# Sharp boundaries in the apparent thickness of a modified layer

During atomic layer etching of Al₂O₃, an ellipsometer may look at AlF₃ on the remaining oxide while its fit model contains oxide alone. For thin films the fit then returns

$$d_{\rm app}=d_p+d_m\,\frac{g(\varepsilon_m)}{g(\varepsilon_p)},\qquad g(\varepsilon)=\frac{(\varepsilon-1)(\varepsilon_s-\varepsilon)}{\varepsilon}. \tag{1}$$

Here $d_m$ and $d_p$ are the thicknesses of the modified and parent films, and $\varepsilon_m$, $\varepsilon_p$, $\varepsilon_s$ are the relative permittivities of modified film, parent film and substrate at the measuring wavelength.

This page examines one assumption in (1): **the permittivity steps abruptly from $\varepsilon_m$ to $\varepsilon_p$**. If fluorine reaches into the oxide gradually, the step becomes a ramp. We find where the step enters, derive the term that a ramp adds, and evaluate it for a model stack.

## Premises and conventions

- The layers are flat, laterally uniform, isotropic and nonmagnetic. The ambient has permittivity 1.
- Fields vary as $e^{-i\omega t}$. The depth $z$ runs from the film surface at $z=0$ to the substrate at $z=D$.
- $k_0=2\pi/\lambda$, $\theta$ is the angle of incidence and $S=\sin^2\theta$.
- The measured ratio is $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$, and $\rho_0$ is its value for the bare substrate.
- We keep first order in $k_0D$. The angle satisfies $0<\theta<90^\circ$, and $r_p$ of the bare substrate is not zero.
- All permittivities are real and positive, with $1<\varepsilon_m<\varepsilon_p<\varepsilon_s$, unless stated otherwise.

Subscripts $p$ and $s$ on $r$ denote polarisation; on $\varepsilon$ and $d$ they denote parent and substrate.

## The derivation up to the assumption

Let $u$ be the tangential electric field and $v$ the tangential magnetic field, scaled by the vacuum impedance and with its sign chosen so that a wave travelling towards the substrate has positive $v/u$. Maxwell's equations give, for both polarisations,

$$u'=ik_0\,a\,v,\qquad v'=ik_0\,b\,u,$$

| polarisation | $a$ | $b$ | ambient $Y_0$ | substrate $Y_s$ |
|---|---|---|---|---|
| s | $1$ | $\varepsilon-S$ | $\cos\theta$ | $\sqrt{\varepsilon_s-S}$ |
| p | $1-S/\varepsilon$ | $\varepsilon$ | $1/\cos\theta$ | $\varepsilon_s/\sqrt{\varepsilon_s-S}$ |

The admittance $Y=v/u$ therefore obeys $Y'=ik_0(b-aY^2)$, with $Y(D)=Y_s$. To first order, $Y$ may be replaced by $Y_s$ on the right:

$$Y(0)=Y_s-ik_0\int_0^D(b-aY_s^2)\,dz .$$

The reflection coefficient of the tangential electric field is $r=(Y_0-Y)/(Y_0+Y)$, evaluated at the surface. Another sign convention for $r_p$ multiplies $\rho$ and $\rho_0$ alike and drops out of their ratio. Expanding the logarithm gives

$$\delta\ln r=\frac{2ik_0Y_0}{Y_0^2-Y_s^2}\int_0^D(b-aY_s^2)\,dz .$$

With the table entries this becomes

$$\delta\ln r_s=\frac{2ik_0\cos\theta}{\varepsilon_s-1}\int_0^D(\varepsilon_s-\varepsilon)\,dz,$$

$$\delta\ln r_p=\frac{2ik_0\cos\theta}{(\varepsilon_s-1)\,[(\varepsilon_s+1)S-\varepsilon_s]}\int_0^D\left[\varepsilon(\varepsilon_s-S)-\varepsilon_s^2+\frac{S\varepsilon_s^2}{\varepsilon}\right]dz .$$

Subtracting, and collecting the terms in the integrand, leaves

$$\ln\frac{\rho}{\rho_0}=iK\int_0^D g\big(\varepsilon(z)\big)\,dz,\qquad
K=\frac{2k_0\,\varepsilon_s\cos\theta\,\sin^2\theta}{(\varepsilon_s-1)\,[\varepsilon_s-(\varepsilon_s+1)\sin^2\theta]}. \tag{2}$$

Equation (2) holds for any profile $\varepsilon(z)$ that meets the premises. A parent-only film of thickness $d_{\rm app}$ gives $\ln(\rho/\rho_0)=iKg(\varepsilon_p)d_{\rm app}$. Equating the two signals gives

$$d_{\rm app}=\frac{1}{g(\varepsilon_p)}\int_0^D g\big(\varepsilon(z)\big)\,dz. \tag{3}$$

The factor $K$ has cancelled, and with it the angle of incidence. For real permittivities $K$ and $g$ are real, so the first-order signal lies in $\Delta$. For complex permittivities (3) still follows if the fitted thickness is allowed to be complex.

## Where the sharp boundary enters

**It enters in the integral of (3).** If $\varepsilon=\varepsilon_m$ over a depth $d_m$ and $\varepsilon=\varepsilon_p$ over a depth $d_p$, the integral is $g(\varepsilon_m)d_m+g(\varepsilon_p)d_p$, which is (1). No earlier step needs the boundary to be sharp.

## Dropping it: a linear ramp

Keep the nominal boundary at $z=d_m$, but let $\varepsilon$ rise linearly from $\varepsilon_m$ to $\varepsilon_p$ across a width $w$ centred there. The ramp must fit into the stack, so $w/2\le d_m$ and $w/2\le d_p$.

Multiplying out $g$ separates the terms that matter:

$$g(\varepsilon)=\varepsilon_s+1-\varepsilon-\frac{\varepsilon_s}{\varepsilon}.$$

- The constant $\varepsilon_s+1$ integrates to the same value, because $D$ is unchanged.
- The term $-\varepsilon$ integrates to the same value, because a centred linear ramp has the same mean permittivity as the step it replaces.
- The term $-\varepsilon_s/\varepsilon$ changes.

Across the width $w$, the mean of $1/\varepsilon$ is

$$\text{step: }\ \frac12\left(\frac1{\varepsilon_m}+\frac1{\varepsilon_p}\right),\qquad
\text{ramp: }\ \frac{1}{\varepsilon_p-\varepsilon_m}\int_{\varepsilon_m}^{\varepsilon_p}\frac{d\varepsilon}{\varepsilon}=\frac{\ln(\varepsilon_p/\varepsilon_m)}{\varepsilon_p-\varepsilon_m}.$$

Let $B$ be the step value minus the ramp value. The apparent thickness becomes

$$d_{\rm app}=d_p+d_m\frac{g(\varepsilon_m)}{g(\varepsilon_p)}+\delta,$$

$$\boxed{\;\delta=\frac{\varepsilon_s\,w}{g(\varepsilon_p)}\,B,\qquad B=\frac{\varepsilon_m+\varepsilon_p}{2\varepsilon_m\varepsilon_p}-\frac{\ln(\varepsilon_p/\varepsilon_m)}{\varepsilon_p-\varepsilon_m}\;} \tag{4}$$

### Reading the correction

**Sign.** The function $1/\varepsilon$ is convex for $\varepsilon>0$, so the mean of its end values exceeds its mean over the interval. Hence $B>0$. Since $1<\varepsilon_p<\varepsilon_s$ makes $g(\varepsilon_p)$ positive, the ramp makes the stack read thicker.

**Contrast.** Write $\bar\varepsilon=(\varepsilon_m+\varepsilon_p)/2$ and $x=(\varepsilon_p-\varepsilon_m)/(2\bar\varepsilon)$. Then

$$B=\frac1{\bar\varepsilon}\left[\frac1{1-x^2}-\frac{1}{2x}\ln\frac{1+x}{1-x}\right]=\frac{1}{\bar\varepsilon}\left[\frac23x^2+O(x^4)\right],$$

and the leading term is

$$\delta\simeq\frac{\varepsilon_s\,w\,(\varepsilon_p-\varepsilon_m)^2}{6\,\bar\varepsilon^3\,g(\varepsilon_p)}. \tag{5}$$

The correction is linear in the ramp width and, at leading order, quadratic in the permittivity contrast.

**Polarisation.** The integral in $\delta\ln r_s$ contains $\varepsilon$ but not $1/\varepsilon$. At this order, the ramp therefore acts through $r_p$ alone.

**Angle.** Equation (4) contains no $\theta$. A change of angle at fixed wavelength cannot separate $\delta$ from a slightly thicker film at this order.

**Differences.** Equation (4) contains neither $d_m$ nor $d_p$. Two readings taken with the same $w$ and the same permittivities carry the same $\delta$, which cancels from their difference.

## Size for AlF₃ on thin Al₂O₃ over silicon

We use a model stack of this kind. Its permittivities at the measuring wavelength and its ramp width are assumed, so the results belong to the model.

| quantity | value | status |
|---|---|---|
| wavelength | 633 nm | given |
| angle of incidence | 60° | given |
| modified thickness $d_m$ | 1 nm | given |
| parent thickness $d_p$ | 2 nm | given |
| $\varepsilon_m$, AlF₃-like film | 1.9 | assumed |
| $\varepsilon_p$, Al₂O₃-like film | 2.7 | assumed |
| $\varepsilon_s$, silicon-like substrate | 15 | assumed |
| ramp width $w$ | 1 nm | assumed |

**Step model.** The weights are $g(\varepsilon_m)=$ 6.21 and $g(\varepsilon_p)=$ 7.74. Their ratio is 0.801, so the modified film contributes 0.801 nm to the reading. Equation (1) gives $d_{\rm app}=$ 2.8013 nm.

**Ramp term.** The bracket is $B=$ 0.00910, and (4) gives $\delta=$ 0.0176 nm. This is 2.2 % of the modified film's contribution. The weak-contrast form (5) gives 0.0170 nm.

$\varepsilon_m$ is varied in the plot of $\delta$ from (4) and (5), with $\varepsilon_p=$ 2.7, $\varepsilon_s=$ 15 and $w=$ 1 nm held fixed. Both curves fall towards zero as $\varepsilon_m$ approaches $\varepsilon_p$. Towards small $\varepsilon_m$, where the contrast is strong, the weak-contrast form falls increasingly below the full term.

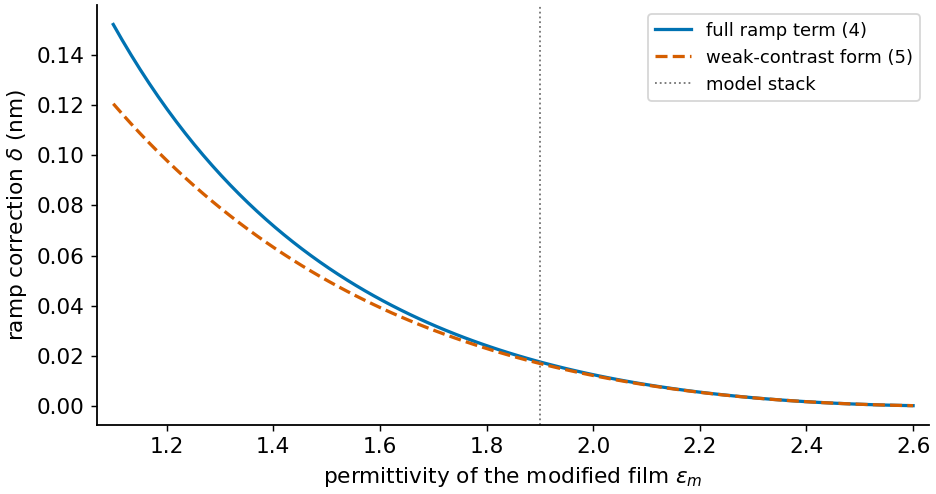

Because $\delta$ is linear in $w$, other widths follow directly:

| $w$ (nm) | $\delta$ (nm) |
|---|---|
| 0.500 | 0.00881 |
| 1 | 0.0176 |
| 2 | 0.0352 |

The last row uses the widest ramp that fits into this stack.

**Effect on an inferred $d_m$.** Suppose $d_p$ is known and (1) is solved for $d_m$. The neglected ramp then adds

$$\delta\,\frac{g(\varepsilon_p)}{g(\varepsilon_m)}=\frac{\varepsilon_s\,w\,B}{g(\varepsilon_m)},$$

which is 0.0220 nm for the assumed ramp.

## Check without the thin-film expansion

The first-order step can be removed from the calculation. In a uniform layer of thickness $d$, set $q=\sqrt{\varepsilon-S}$, with $\eta=q$ for s and $\eta=\varepsilon/q$ for p polarisation. The admittance at its top follows from the one at its bottom:

$$Y_{\rm top}=\frac{Y_{\rm bottom}-i\eta\tan(k_0qd)}{1-iY_{\rm bottom}\tan(k_0qd)/\eta}.$$

Starting from $Y_s$, we apply this to the step stack and to the ramp stack. The ramp is represented by three slices of thickness $5w/18$, $4w/9$ and $5w/18$. Their permittivities are those at the fractions $(1-\sqrt{3/5})/2$, $1/2$ and $(1+\sqrt{3/5})/2$ of the ramp, which are the Gauss–Legendre points. A single parent film is then fitted to each computed $\Delta$.

| boundary | first order (nm) | full layer formula (nm) |
|---|---|---|
| step | 2.8013 | 2.8009 |
| ramp | 2.8189 | 2.8185 |
| difference | 0.0176 | 0.0176 |

The two differences agree to within a twentieth. For this model stack, equation (4) therefore gives the effect of the ramp on a $\Delta$ fit at the stated thicknesses and angle.